\section*{Bond energy and equilibrium shape from cleavage and diffraction data on $\alpha$-Sn}

\subsection*{The problem}

An unstrained cubic crystal of $\alpha$-Sn is described by a model with two parameters: the cubic lattice parameter $a$ and the energy $\varphi>0$ needed to cut one nearest-neighbour bond. Atoms stay at their bulk sites when bonds are cut, so the surfaces are unreconstructed. Both parameters are to be inferred, with standard errors, from two sets of readings. All readings and their errors were made for this exercise and rounded as data are.

The first set gives the reversible work of cleavage $w$ per unit area of the mean cleavage plane. It counts both new surfaces, before any atoms rearrange.

\begin{center}
\begin{tabular}{lc}
Plane & $w$ (J/m$^2$) \\
\hline
(001) & 2.30 \\
(113) & 2.04 \\
(011) & 1.62 \\
(111) & 1.30
\end{tabular}
\end{center}

Each reading has an independent standard error $\sigma=0.02$ J/m$^2$, rounding included. The force calibration adds a relative error $\kappa$ common to all four readings, with mean zero and standard deviation $u_\kappa=1$\,\%.

The second set is one number from electron diffraction on the (001) surface. Neighbouring integral-order rods, indexed on the bulk-terminated surface mesh, are $q=13.7$ nm$^{-1}$ apart, with standard error $u_q=0.1$ nm$^{-1}$. This error is independent of those in $w$. Wave numbers include the factor $2\pi$.

Find $a$, $\varphi$ and their errors. Then find the shape that a free crystal of this model takes at zero temperature.

\subsection*{Step 1: how few bonds can a cut break?}

Let $\mathbf n$ be the unit normal of the mean plane of a cut, and let $N(\mathbf n)$ be the smallest number of cut bonds per unit area of that plane. The cut itself may be stepped or faceted. It is taken as periodic along its mean plane, with any period allowed; $N$ is the greatest lower bound over such cuts, and normals that permit no periodic cut are reached as limits.

\textbf{A lower bound.} Point every bond upward along $z$. The four bond vectors are then
\begin{equation}
\frac a4(1,1,1),\quad \frac a4(-1,-1,1),\quad \frac a4(-1,1,1),\quad \frac a4(1,-1,1).
\end{equation}
Every atom has two bonds arriving from below and two leaving upward. A unit current along each bond is therefore conserved at every atom. The crystal has $4/a^3$ bonds of each direction per unit volume, so the mean current density is
\begin{equation}
\mathbf J=\frac{4}{a^3}\,\frac a4\,(0,0,4)=\frac{4}{a^2}\,\hat{\mathbf z}.
\end{equation}
Conservation makes the net current through a cut depend on its mean plane alone: it is $\mathbf J\cdot\mathbf n$ per unit area. One cut bond carries at most one unit of net current, hence $N\ge 4|n_z|/a^2$. The same argument along $x$ and $y$ gives
\begin{equation}
N(\mathbf n)\ge \frac4{a^2}\max(|n_x|,|n_y|,|n_z|).
\end{equation}

\textbf{A cut that reaches the bound.} Name the axes so that $n_z$ is positive and the largest component in magnitude. Build a surface of height $h(x,y)=f(x)+g(y)$, where the slopes of $f$ and $g$ take the values $\pm1$. Their mean slopes must be $-n_x/n_z$ and $-n_y/n_z$. Both lie between $-1$ and $1$, so a suitable mixture of up and down segments exists.

Each face of this surface has normal $(\pm1,\pm1,1)/\sqrt3$ and is a $\{111\}$ face. Place it in the gap between atomic planes that is crossed solely by bonds along the face normal. There is one such bond per area $\sqrt3a^2/4$ of the face, or $4/(\sqrt3a^2)$ per unit face area. Since the projection onto (001) shrinks the area by $1/\sqrt3$, every face costs $4/a^2$ bonds per unit projected area. Unit area of the mean plane projects to $n_z$, which gives $4n_z/a^2$ in total. The edges between faces add a number of bonds proportional to their length; this contribution per unit area tends to zero as the faces are made larger. The bound is thus the greatest lower bound:
\begin{equation}
N(\mathbf n)=\frac4{a^2}\max(|n_x|,|n_y|,|n_z|).
\end{equation}

Cleavage makes two surfaces, which share the cost equally. The surface energy per unit area of one mean surface is
\begin{equation}
\gamma(\mathbf n)=\frac{\varphi N}{2}=\frac{2\varphi}{a^2}\max(|n_x|,|n_y|,|n_z|).
\end{equation}

\textbf{The four planes of the table.} For (001), (113) and (011), no upward bond vector has a negative component along $\mathbf n$. A flat cut then has no bond carrying current backward, and it attains the bound. For (111), the flat cut in the gap described above attains it too. Faceting is therefore not needed to interpret the readings.

\subsection*{Step 2: from readings to parameters}

Write $m=\max(|n_x|,|n_y|,|n_z|)$ and $W=4\varphi/a^2$. The cleavage work is
\begin{equation}
w=\varphi N=Wm,
\end{equation}
with $m=1,\;3/\sqrt{11},\;1/\sqrt2,\;1/\sqrt3$ for the four planes in the order of the table. Cleavage data alone determine the combination $\varphi/a^2$ and leave $\varphi$ and $a$ unseparated. Diffraction supplies the missing length.

\textbf{Fit of $W$.} With equal independent errors, least squares minimises $\sum_i(w_i-Wm_i)^2$. Setting the derivative with respect to $W$ to zero gives
\begin{equation}
\hat W=\frac{\sum_i m_iw_i}{S},\qquad S=\sum_i m_i^2 .
\end{equation}
Here $S=2.65$ and $\hat W=2.28$ J/m$^2$. The fitted works are:

\begin{center}
\begin{tabular}{lcc}
Plane & Reading (J/m$^2$) & Fit (J/m$^2$) \\
\hline
(001) & 2.30 & 2.278 \\
(113) & 2.04 & 2.061 \\
(011) & 1.62 & 1.611 \\
(111) & 1.30 & 1.315
\end{tabular}
\end{center}

\textbf{Does the model fit?} The sum of squared residuals divided by $\sigma^2$ is $\chi^2=3.05$. Four readings and one fitted parameter leave three degrees of freedom. For independent Gaussian errors, $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The value found lies within one standard deviation of the mean, so these readings give no ground to reject the orientation dependence. The common calibration error does not enter this test, because a common factor is absorbed by $\hat W$.

Step 2 is illustrated by plotting the fitted work $\hat Wm$, with $\hat W=2.28$ J/m$^2$ held fixed, as the normal turns from [001] towards [110]. The readings, from left to right (001), (113), (111) and (011), lie close to the curve; the last is placed at the equivalent plane (110). The work falls to a sharp minimum at (111), 54.7° from [001], and then rises again.

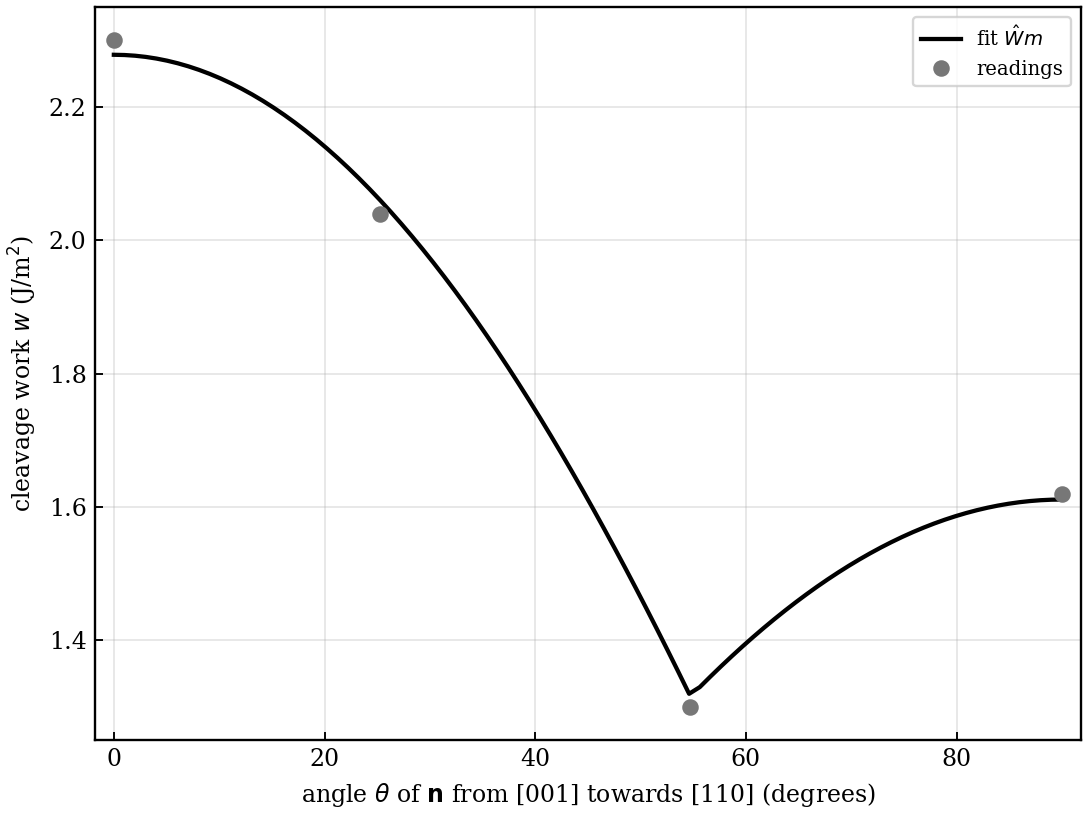

\textbf{Lattice parameter.} Atoms in one (001) layer form a square mesh of side $a/\sqrt2$. Its reciprocal rods are $q=2\pi\sqrt2/a$ apart, so
\begin{equation}
a=\frac{2\sqrt2\,\pi}{q}=0.649\ \text{nm}.
\end{equation}

\textbf{Bond energy.} Inserting $a$ into $\varphi=Wa^2/4$ gives
\begin{equation}
\varphi=\frac{2\pi^2\hat W}{q^2}=1.50\ \text{eV}.
\end{equation}

\subsection*{Step 3: how the errors carry through}

\textbf{Error of $\hat W$.} Each reading is $w_i=(1+\kappa)Wm_i+e_i$, where $e_i$ is its independent error. Inserting this into the fit formula gives
\begin{equation}
\hat W=(1+\kappa)W+\frac{\sum_i m_ie_i}{S}.
\end{equation}
The two error terms are independent, and their variances add:
\begin{equation}
u_W^2=\frac{\sigma^2}{S}+u_\kappa^2W^2 .
\end{equation}
More cleavage planes increase $S$ and reduce the first term. They leave the second unchanged. With $\hat W$ in place of $W$, the relative contributions are 0.54\,\% from scatter and 1\,\% from calibration. Together they give $u_W=0.026$ J/m$^2$.

A single reading enters with sensitivity $\partial\hat W/\partial w_i=m_i/S$. Since $m$ is largest for (001), an error in that reading moves the result most. A shift of $\sigma$ there changes $\varphi$ by 0.0050 eV.

\textbf{Errors of $a$ and $\varphi$.} For small errors, take differentials of the logarithms:
\begin{equation}
\frac{\delta a}{a}=-\frac{\delta q}{q},\qquad
\frac{\delta\varphi}{\varphi}=\frac{\delta W}{W}-2\,\frac{\delta q}{q}.
\end{equation}
Independence of the two data sets then gives
\begin{equation}
\frac{u_a}{a}=\frac{u_q}{q},\qquad
\left(\frac{u_\varphi}{\varphi}\right)^2=\left(\frac{u_W}{W}\right)^2+4\left(\frac{u_q}{q}\right)^2 .
\end{equation}
The diffraction term contributes 1.5\,\% to $\varphi$. This exceeds the calibration term, which in turn exceeds the scatter term. The spacing $q$ is therefore the first reading to improve.

The linear step can be checked directly. Half the difference between $\varphi$ recomputed at $q-u_q$ and at $q+u_q$ is 0.0218 eV; the linear formula gives 0.0218 eV.

The inferred parameters are
\begin{equation}
a=(0.649\pm0.005)\ \text{nm},\qquad
\varphi=(1.50\pm0.03)\ \text{eV}.
\end{equation}

\textbf{The errors are correlated.} Both parameters contain $q$. Their relative errors have covariance
\begin{equation}
\left\langle\frac{\delta\varphi}{\varphi}\frac{\delta a}{a}\right\rangle
=2\left(\frac{u_q}{q}\right)^2,
\end{equation}
which here means a correlation coefficient of 0.79. It matters when the parameters are used again. For the (001) surface energy, $\gamma_{001}=2\varphi/a^2$, the relative variance is
\begin{equation}
\left(\frac{u_\varphi}{\varphi}\right)^2+4\left(\frac{u_a}{a}\right)^2-8\left(\frac{u_q}{q}\right)^2=\left(\frac{u_W}{W}\right)^2 .
\end{equation}
The diffraction error cancels, as it must, because $\gamma_{001}=W/2$. Dropping the covariance would give a relative error of 2.4\,\% in place of the correct 1.1\,\%.

\subsection*{Step 4: the equilibrium shape}

At zero temperature, a crystal of fixed volume minimises its surface energy. By Wulff's theorem, the minimising shape is, up to scale, the set of points $\mathbf r$ with $\mathbf r\cdot\mathbf n\le\gamma(\mathbf n)$ for every unit normal $\mathbf n$. The theorem treats surface energy as an area term, without separate edge and corner energies.

Set $\gamma_{001}=2\varphi/a^2$. If $|x|+|y|+|z|\le\gamma_{001}$, then
\begin{equation}
\mathbf r\cdot\mathbf n\le(|x|+|y|+|z|)\max(|n_x|,|n_y|,|n_z|)\le\gamma(\mathbf n),
\end{equation}
so the point belongs to the shape. Conversely, choose $\mathbf n=(\pm1,\pm1,\pm1)/\sqrt3$ with the signs of $x,y,z$. The condition becomes $(|x|+|y|+|z|)/\sqrt3\le\gamma_{001}/\sqrt3$. The shape is therefore
\begin{equation}
|x|+|y|+|z|\le\gamma_{001},
\end{equation}
a regular octahedron bounded by eight $\{111\}$ faces. Its form does not depend on $\varphi$ or $a$, so their errors do not affect it.

The (001) direction points to a corner of the octahedron, and the shape has no (001) facet. A flat (001) surface is nevertheless not driven to facet in this model: Step 1 showed that $\{111\}$ faces cost the same $4/a^2$ bonds per unit projected area.

\textbf{Energy of a particle.} Take an octahedron whose corners lie at a distance $\rho=10$ nm from its centre, a size chosen for the exercise. Its face area is $4\sqrt3\rho^2$ and $\gamma_{111}=\gamma_{001}/\sqrt3$, so
\begin{equation}
E=4\gamma_{001}\rho^2=2\hat W\rho^2=(2.84\pm0.03)\ \text{keV}.
\end{equation}
For comparison, the octahedron has volume $4\rho^3/3$. A cube of equal volume with $\{001\}$ faces has side $b=(4/3)^{1/3}\rho$ and energy $6\gamma_{001}b^2$. This is 1.82 times the energy of the octahedron, a ratio free of both fitted parameters.